THE TRICOMI FUNCTION: CONNECTION FORMULA, WRONSKIAN AND LOGARITHMIC CASE

1. Premises and conventions

Kummer's equation is

z w″ + (b − z) w′ − a w = 0,   (1)

with complex parameters a and b. After division by z its coefficients are analytic except at z = 0, so every solution continues analytically through the cut plane |arg z| < π. Powers and logarithms of z take their principal values there. The Wronskian is defined as Wr[f, g] = f g′ − f′ g. Two nonzero solutions are proportional if and only if their Wronskian vanishes.

The rising factorial is (a)_k = a(a + 1)…(a + k − 1) = Γ(a + k)/Γ(a), with (a)_0 = 1. The digamma function is ψ = Γ′/Γ, and γ is Euler's constant. We use these properties of the gamma function:

• 1/Γ(s) is entire, and its zeros are s = 0, −1, −2, …
• Γ(s + 1) = sΓ(s), and Γ(s)Γ(1 − s) = π/sin πs (the reflection formula).
• ψ(s + 1) = ψ(s) + 1/s, and ψ(1) = −γ.
• ∫₀^∞ e^(−zt) t^(s−1) dt = Γ(s) z^(−s) for Re s > 0 and Re z > 0 (Euler's integral).
• ∫₀^∞ t^(s−1) (1 + t)^(−s−v) dt = Γ(s)Γ(v)/Γ(s + v) for Re s > 0 and Re v > 0 (the beta integral).

We also use the identity theorem: two functions analytic in a connected domain that agree on an interval agree throughout the domain. It lets us prove a formula for convenient real values and then extend it, one variable at a time.

2. The solutions at the origin

Stop and predict. If a solution starts as z^s near z = 0, which values of s does (1) allow?

Answer. The most singular terms are z w″ and b w′. Together they give s(s − 1 + b) z^(s−1), so s = 0 or s = 1 − b.

For s = 0, insert w = Σ w_k z^k into (1). The coefficient of z^k vanishes if (k + 1)(k + b) w_(k+1) = (k + a) w_k. With w_0 = 1 this gives Kummer's function

M(a, b, z) = Σ (a)_k z^k / [(b)_k k!],   b ≠ 0, −1, −2, …   (2)

Sums without stated limits run over k = 0, 1, 2, … The ratio of successive terms tends to zero, or the series terminates, so M is entire in z. It is also entire in a, and analytic in b away from the excluded points. Differentiating term by term and shifting the index gives

M′(a, b, z) = (a/b) M(a + 1, b + 1, z).   (3)

For the other exponent put w = z^(1−b) v. Equation (1) becomes

z v″ + (2 − b − z) v′ − (a − b + 1) v = 0,

which is Kummer's equation with new parameters. A second solution is therefore

w₂ = z^(1−b) M(a − b + 1, 2 − b, z).   (4)

If b is not an integer, both M and w₂ exist. They start with different powers of z, so they form a basis of solutions.

3. The solution selected at infinity

Stop and predict. If a solution behaves as a power z^s for large z, what is s?

Answer. Now z w″ and b w′ are of order z^(s−1), while −z w′ − a w = −(s + a) z^s. Hence s = −a. We construct such a solution as a Laplace integral.

Put w = ∫₀^∞ e^(−zt) f(t) dt. Each derivative with respect to z brings down a factor −t, so the left side of (1) is

∫₀^∞ e^(−zt) [z t(1 + t) − (a + bt)] f(t) dt.

Write g = t(1 + t) f. The integrand equals −d/dt [e^(−zt) g] if g′ = (a + bt) f, that is, if

g′/g = (a + bt)/[t(1 + t)] = a/t + (b − a)/(1 + t).

This is solved by g = t^a (1 + t)^(b−a). The product e^(−zt) g vanishes at t = 0 if Re a > 0, and at infinity if Re z > 0. Under these conditions the integral of the total derivative is zero, and we have a solution of (1). It is the Tricomi function

U(a, b, z) = [1/Γ(a)] ∫₀^∞ e^(−zt) t^(a−1) (1 + t)^(b−a−1) dt.   (5)

The exponential factor justifies differentiation under the integral sign. One derivative supplies a factor −t, and 1/Γ(a) = a/Γ(a + 1), so

U′(a, b, z) = −a U(a + 1, b + 1, z).   (6)

Stop and predict. The integral (5) diverges at t = 0 when Re a ≤ 0. For large z the factor e^(−zt) confines it to small t. Which single operation deals with both matters?

Answer. Expand the last factor about t = 0. For any positive integer N, Taylor's theorem gives

(1 + t)^(b−a−1) = Σ_(k<N) (a − b + 1)_k (−t)^k/k! + R_N(t).

The remainder obeys |R_N(t)| ≤ C t^N (1 + t)^c for t ≥ 0, with constants C and c that serve for any bounded set of a and b. Euler's integral evaluates the terms of the finite sum:

U(a, b, z) = z^(−a) Σ_(k<N) (a)_k (a − b + 1)_k / [k! (−z)^k] + [1/Γ(a)] ∫₀^∞ e^(−zt) t^(a−1) R_N(t) dt.   (7)

The remaining integral converges, and is analytic in a and b, for Re a > −N. Since N is arbitrary, (7) continues U to an entire function of a and b. By the identity theorem the continued function still satisfies (1) and (6), and (1) carries it from Re z > 0 into the cut plane.

The substitution t = s/z and the bound on R_N show that the last term of (7) is O(z^(−a−N)) as z → +∞. The finite sum is thus an asymptotic expansion, and it begins

U(a, b, z) = z^(−a) [1 − a(a − b + 1)/z + O(z^(−2))].   (8)

If a = −j with j = 0, 1, 2, …, choose N > j in (7). The factor 1/Γ(a) removes the integral, and (a)_k vanishes for k > j. So U(−j, b, z) is a polynomial of degree j with leading term z^j.

4. The connection formula

For b not an integer, U is a combination of the basis of section 2:

U(a, b, z) = A M(a, b, z) + B z^(1−b) M(a − b + 1, 2 − b, z).   (9)

To find A and B, take real a > 0 and 0 < b < 1, and let z tend to zero through positive values.

Stop and predict. Which limit isolates A, and which isolates B?

Answer. Since 1 − b > 0, the second term of (9) vanishes at the origin, and U tends to A. In the derivative the second term dominates, with leading part (1 − b) B z^(−b). Since b > 0, multiplication by z^b removes the derivative of the first term, and z^b U′ tends to (1 − b) B.

Both limits can be taken in (5). At z = 0 the integrand falls as t^(b−2), which is integrable at infinity because b < 1. It also bounds the integrand for z > 0, so the dominated convergence theorem applies. The beta integral with s = a and v = 1 − b gives

A = [1/Γ(a)] Γ(a)Γ(1 − b)/Γ(a − b + 1) = Γ(1 − b)/Γ(a − b + 1).

For B, differentiate (5) and substitute t = s/z:

z^b U′ = −[1/Γ(a)] ∫₀^∞ e^(−s) s^a (s + z)^(b−a−1) ds.

The exponent b − a − 1 is negative, so the integrand is bounded by its limit e^(−s) s^(b−1). This is integrable because b > 0. Therefore

z^b U′ → −Γ(b)/Γ(a) as z → 0.   (10)

With Γ(b) = (b − 1)Γ(b − 1), the condition (1 − b) B = −Γ(b)/Γ(a) gives B = Γ(b − 1)/Γ(a). We have reached the connection formula

U(a, b, z) = [Γ(1 − b)/Γ(a − b + 1)] M(a, b, z) + [Γ(b − 1)/Γ(a)] z^(1−b) M(a − b + 1, 2 − b, z).   (11)

Both sides are entire in a, analytic in b away from the integers, and analytic in z in the cut plane. By the identity theorem, (11) holds in that whole domain.

Stop and predict. What do (5) and (11) give when b = a + 1, with a positive and not an integer?

Answer. In (5) the factor (1 + t)^(b−a−1) is 1, so U = z^(−a). In (11) the first term contains 1/Γ(0) = 0, and the second is z^(−a) M(0, 1 − a, z) = z^(−a). The two agree.

Replacing (a, b) by (a − b + 1, 2 − b) in (11) and multiplying by z^(1−b) exchanges the two terms. Hence

U(a, b, z) = z^(1−b) U(a − b + 1, 2 − b, z).   (12)

Because U is entire in b, this relation holds at integer b as well.

5. The Wronskian

Stop and predict. How much of Wr[M, U] follows from the differential equation, before either solution is inserted?

Answer. Its whole dependence on z. For two solutions f and g of (1),

d/dz Wr[f, g] = f g″ − f″ g = (1 − b/z) Wr[f, g],

because the terms containing a cancel. Integration gives Wr[f, g] = K z^(−b) e^z with a constant K. This is Abel's identity for (1).

To find K, return to a > 0 and 0 < b < 1, and let z → 0 in

z^b Wr[M, U] = M z^b U′ − z^b M′ U.

The last term vanishes, since M′ and U have finite limits. In the first term M tends to 1, and (10) supplies the rest. Thus

Wr[M(a, b, z), U(a, b, z)] = −[Γ(b)/Γ(a)] z^(−b) e^z.   (13)

Both sides are entire in a and analytic in b except at b = 0, −1, −2, … So (13) holds for every a and every b at which M is defined. This includes the positive integers b, which were excluded from (11).

The Wronskian vanishes if and only if a = −j with j = 0, 1, 2, … Then M and U are proportional polynomials. The leading coefficient of M in (2) is (−1)^j/(b)_j and that of U is 1, so

U(−j, b, z) = (−1)^j (b)_j M(−j, b, z).   (14)

For every other a, the pair M and U is a basis.

6. The logarithmic case

Stop and predict. At b = 1 both Γ(1 − b) and Γ(b − 1) have poles, yet U is entire in b. What happens in (11), and what new function of z appears?

Answer. At b = 1 the solutions M and w₂ coincide, and the two poles have opposite residues. Their sum becomes a difference quotient in b. The derivative of z^(1−b) with respect to b then brings in ln z.

Let a ≠ 0, −1, −2, … and put b = 1 + η, with η small and nonzero. Write the rising factorials in (11) as ratios of gamma functions. The reflection formula gives

Γ(η)Γ(1 − η) = π/sin πη,   Γ(−η)Γ(1 + η) = −π/sin πη,

and the two series combine into

U(a, 1 + η, z) = π/[Γ(a)Γ(a − η) sin πη] × Σ (z^k/k!) D_k(η),   (15)

D_k(η) = z^(−η) Γ(a + k − η)/Γ(1 + k − η) − Γ(a + k)/Γ(1 + k + η).

Every D_k vanishes at η = 0. To expand it, use Γ(s + η) = Γ(s)[1 + ηψ(s) + O(η²)] and z^(−η) = 1 − η ln z + O(η²). To first order, its two parts are Γ(a + k)/k! multiplied respectively by

1 − η ln z − ηψ(a + k) + ηψ(k + 1)   and   1 − ηψ(k + 1).

Their difference is

D_k(η) = −η [Γ(a + k)/k!] [ln z + ψ(a + k) − 2ψ(k + 1)] + O(η²).

By the ratio test, the series in (15) converges uniformly on a small disc about η = 0 that avoids the poles of the gamma functions. Its terms are analytic there, so Weierstrass's theorem allows the expansion term by term. Since πη/sin πη tends to 1, the limit is

U(a, 1, z) = −[1/Γ(a)] Σ [(a)_k z^k/(k!)²] [ln z + ψ(a + k) − 2ψ(k + 1)].   (16)

The term k = 0, with ψ(1) = −γ, gives the behaviour at the origin:

U(a, 1, z) = −[ln z + ψ(a) + 2γ]/Γ(a) + O(z ln z).   (17)

Each of the two series in (11) has contributed one γ. At the excluded values a = −j, equation (14) applies instead, and there is no logarithm.

Stop and predict. Does b = 2 need another limiting process?

Answer. No. Equation (6) raises b by one: U(a, 2, z) = −U′(a − 1, 1, z)/(a − 1).

Replace a by a − 1 in (16) and differentiate. The prefactor becomes 1/[(a − 1)Γ(a − 1)] = 1/Γ(a), and the first term of the sum gives 1/z. Since (a − 1)_(k+1) = (a − 1)(a)_k, the term with index k + 1 gives

(a − 1) (a)_k z^k/[k! (k + 1)!] × [ln z + ψ(a + k) − 2ψ(k + 2) + 1/(k + 1)].

The recurrence of ψ turns −ψ(k + 2) + 1/(k + 1) into −ψ(k + 1). With the abbreviations

c_k = (a)_k/[k! (k + 1)!],   d_k = ψ(a + k) − ψ(k + 1) − ψ(k + 2),

the result is

U(a, 2, z) = P(z)/[z Γ(a)],   P(z) = 1 + (a − 1) Σ c_k z^(k+1) (ln z + d_k).   (18)

The value a = 1 follows by continuity and gives U(1, 2, z) = 1/z, in agreement with (5). Differentiation of P gives

z P′(z) = (a − 1) Σ c_k z^(k+1) [(k + 1)(ln z + d_k) + 1].   (19)

Repeated use of (6) reaches b = 3, 4, …, and (12) then reaches b = 0, −1, −2, …

7. Whittaker's functions

An equation w″ + f₁ w′ + f₀ w = 0 loses its first derivative under the substitution y = w exp(½ ∫ f₁ dz). It becomes

y″ + (f₀ − f₁′/2 − f₁²/4) y = 0.

For (1) we have f₁ = b/z − 1 and f₀ = −a/z. So y = e^(−z/2) z^(b/2) w, and the coefficient of y is

−1/4 + (b/2 − a)/z + (b/2)(1 − b/2)/z².

Define κ and μ by a = 1/2 + μ − κ and b = 1 + 2μ. The equation is then Whittaker's equation,

y″ + [−1/4 + κ/z + (1/4 − μ²)/z²] y = 0,   (20)

with the solutions

M_(κ,μ)(z) = e^(−z/2) z^(μ+1/2) M(1/2 + μ − κ, 1 + 2μ, z),

W_(κ,μ)(z) = e^(−z/2) z^(μ+1/2) U(1/2 + μ − κ, 1 + 2μ, z).

The first starts as z^(μ+1/2) at the origin. By (8), the second behaves as e^(−z/2) z^κ for z → +∞.

Stop and predict. How does the Wronskian of this pair depend on z?

Answer. It is constant, because (20) has no first-derivative term.

To find the constant, note that a common factor h gives Wr[hf, hg] = h² Wr[f, g], since the terms in h′ cancel. Here h² = e^(−z) z^b, which cancels the dependence on z in (13). Therefore

Wr[M_(κ,μ), W_(κ,μ)] = −Γ(1 + 2μ)/Γ(1/2 + μ − κ),   (21)

for 2μ ≠ −1, −2, …, with derivatives taken with respect to z.

8. The Coulomb levels

Consider an electron of mass m and charge −q, bound to a fixed charge +q in a medium of relative permittivity ε. In SI units its potential energy is −q²/(4πε₀εr), with zero at infinite distance. Write the wave function as u(r)/r times a spherical harmonic of angular momentum l. A bound state has E < 0, u/r bounded at the origin, and u square integrable.

Introduce the length and energy units

r_B = 4πε₀εħ²/(m q²),   E_R = ħ²/(2m r_B²),

and put x = r/r_B and E = −E_R/ν² with ν > 0. The potential energy is −2E_R/x, and the radial Schrödinger equation reads

d²u/dx² + [2/x − 1/ν² − l(l + 1)/x²] u = 0.   (22)

The substitution z = 2x/ν turns this into (20), with κ = ν and μ = l + 1/2.

Stop and predict. Which solution does each boundary condition select, and when can both conditions be met?

Answer. The origin selects M_(ν,l+1/2), and infinity selects W_(ν,l+1/2). Both conditions are met when these two are proportional.

To see that no other solution qualifies, use reduction of order: if y solves (20), then y ∫ dz/y² is an independent solution. Built on y = M_(ν,l+1/2), it behaves as z^(−l) at the origin, so u/r is unbounded. Built on y = W_(ν,l+1/2), it grows as e^(z/2) z^(−ν), so it is not square integrable.

The bound states are therefore the zeros of (21), which now reads

Wr[M_(ν,l+1/2), W_(ν,l+1/2)] = −(2l + 1)!/Γ(l + 1 − ν).   (23)

It vanishes at l + 1 − ν = −j with j = 0, 1, 2, … Writing n = l + 1 + j, we obtain the Coulomb levels

E_n = −E_R/n²,   n = l + 1, l + 2, …   (24)

Stop and predict. For l = 0 we have b = 2, a logarithmic case. What does the decaying solution do at the origin when ν is not an integer?

Answer. It tends to a nonzero constant, and its slope diverges logarithmically. Equation (18) with a = 1 − ν gives

Γ(1 − ν) W_(ν,1/2)(z) = e^(−z/2) P(z)
= 1 − νz [ln z + ψ(1 − ν) + 2γ − 1 + 1/(2ν)] + O(z² ln z).   (25)

This confirms (23) for l = 0. Near the origin M_(ν,1/2) starts as z, and z ln z tends to zero, so the Wronskian tends to −W_(ν,1/2)(0) = −1/Γ(1 − ν).

If the potential is changed inside a small sphere, W_(ν,1/2) remains the decaying solution outside it but need not be continued to the origin. The requirement that ν be an integer is replaced by a matching condition at the surface of the sphere.

9. Illustration: the central-cell shift of a model arsenic donor in silicon

Model an arsenic donor in silicon as one fixed charge +q that binds one electron in a single isotropic band, with energies measured from the band edge. The static dielectric constant of silicon is ε = 11.7 (compiled value at 300 K, Ioffe Institute). The model has an assumed effective mass m = 0.3 mₑ, where mₑ is the free-electron mass, and a central cell of assumed radius r_c = 0.2 nm. We assume that the field of the charge is unscreened inside the cell and screened by ε outside, and that the potential is continuous. The levels that follow belong to this model; they are not measured properties of arsenic in silicon.

The units are r_B = 2.06 nm and E_R = 29.8 meV, and the cell ends at x_c = r_c/r_B = 0.0969. Outside the cell the potential energy is −2/x in units of E_R. Inside it is

V/E_R = −2Z/x + 2(Z − 1)/x_c,   with Z = ε.

The first term gives the unscreened field, and the constant makes V continuous at x_c.

Stop and predict. In which direction do the s levels (l = 0) move?

Answer. The change in potential energy is −2(Z − 1)(1/x − 1/x_c) E_R inside the cell and zero outside. It is nowhere positive, so by the min–max principle no level rises. We write the shifted values of ν as ν_n = n − δ_n, which defines the quantum defects δ_n.

The normalised Coulomb ground state u = 2x e^(−x) gives a bound on the shift. By the variational principle, the ground level falls by at least

Δ₀ = 8(Z − 1) E_R ∫₀^(x_c) (x − x²/x_c) e^(−2x) dx
= 2(Z − 1) E_R [1 − 1/x_c + (1 + 1/x_c) e^(−2x_c)],

which is 3.6 meV.

For the levels themselves we need the inner solution. For l = 0 and x < x_c the radial equation is

d²u/dx² + (2Z/x − p²) u = 0,   p² = 1/ν² + 2(Z − 1)/x_c.

In the variable 2px this is again (20), now with κ = Z/p and μ = 1/2. The solution allowed at the origin is proportional to x e^(−px) M(a_c, 2, 2px), where a_c = 1 − Z/p. By (25), the outer solution is proportional to e^(−z/2) P(z), with z = 2x/ν and a = 1 − ν.

Stop and predict. What condition replaces the vanishing of (23)?

Answer. The potential is finite at x_c, so u and du/dx are continuous there. The Wronskian of the inner and outer solutions must therefore vanish at x_c. For Z = 1 we have p = 1/ν, and this is the Coulomb condition again.

Where u(x_c) ≠ 0, the condition says that (x/u) du/dx is the same on both sides. Using (3) for the inner side gives

1 − p x_c + p x_c a_c M(a_c + 1, 3, 2p x_c)/M(a_c, 2, 2p x_c) = −x_c/ν + z P′(z)/P(z),   (26)

with z = 2x_c/ν. We evaluate P and zP′ from (18) and (19), keeping the terms k = 0 to 10, and solve (26) numerically for ν.

There is a root at ν₁ = 0.7812. To check it by hand, take p = 14.92 and a_c = 0.216 on the inner side, which give 0.337 for the left side of (26). On the outer side a = 0.219 and z = 0.248. The logarithmic series give P = 2.194 and zP′ = 1.013, so the right side is 0.337.

Stop and predict. How can we tell that this root is the ground state?

Answer. Count the nodes. Since a_c > 0, every term of the series for M(a_c, 2, 2px) is positive. Since a > 0, the integrand of (5) is positive. So u has no node, and by Sturm's oscillation theorem it is the ground state.

The radial function u(x)/u(x_c) of this state is plotted near the origin for ν₁ = 0.7812 and x_c = 0.0969, together with the decaying solution W_(ν₁,1/2)(2x/ν₁) on the same scale. The two coincide outside the cell and have the same value and slope at its edge. Inside they separate: the Kummer solution takes u to zero at the origin, while the continued Whittaker function tends to the nonzero value 0.52, as (25) requires when ν is not an integer.

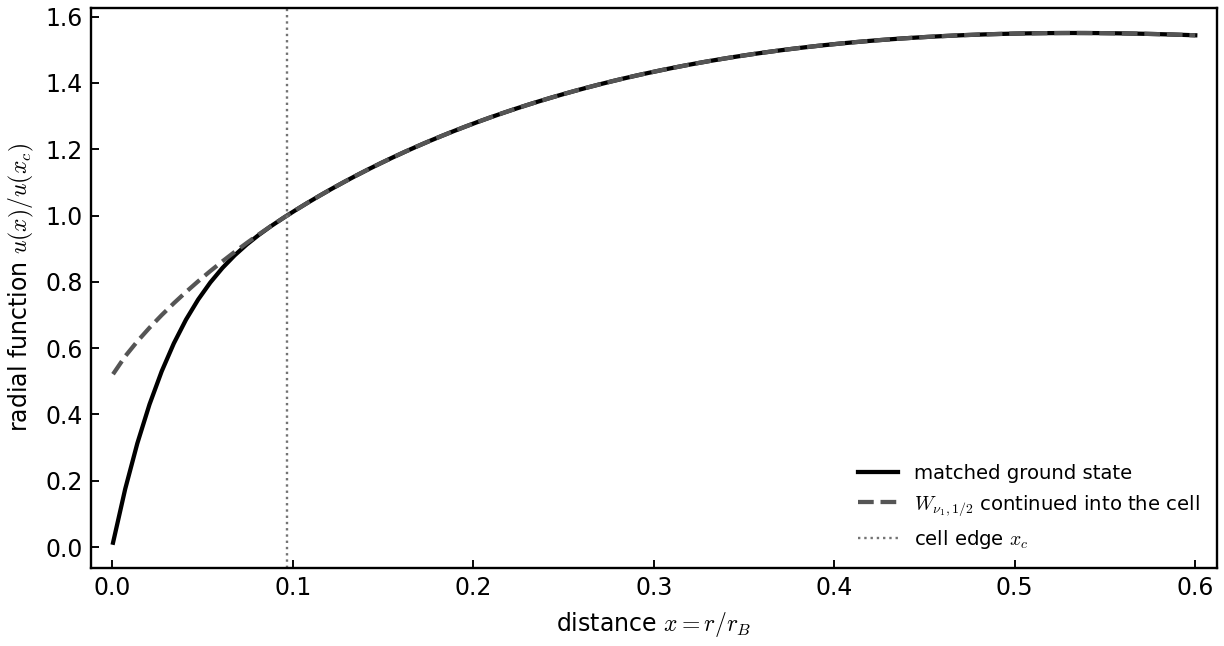

The three lowest s levels follow. The binding energy is E_R/ν_n², and the central-cell shift is its excess over the Coulomb value E_R/n².

1s: ν₁ = 0.781, δ₁ = 0.219; binding energy 48.9 meV, Coulomb value 29.8 meV, shift 19.0 meV.

2s: ν₂ = 1.786, δ₂ = 0.214; binding energy 9.35 meV, Coulomb value 7.45 meV, shift 1.89 meV.

3s: ν₃ = 2.787, δ₃ = 0.213; binding energy 3.84 meV, Coulomb value 3.31 meV, shift 0.526 meV.

The three quantum defects differ from one another by less than a tenth of their size, while the shift decreases from 1s to 3s. The ground level of the model donor lies 48.9 meV below the band edge. Its central-cell shift of 19.0 meV satisfies the variational bound and is 5.2 times Δ₀.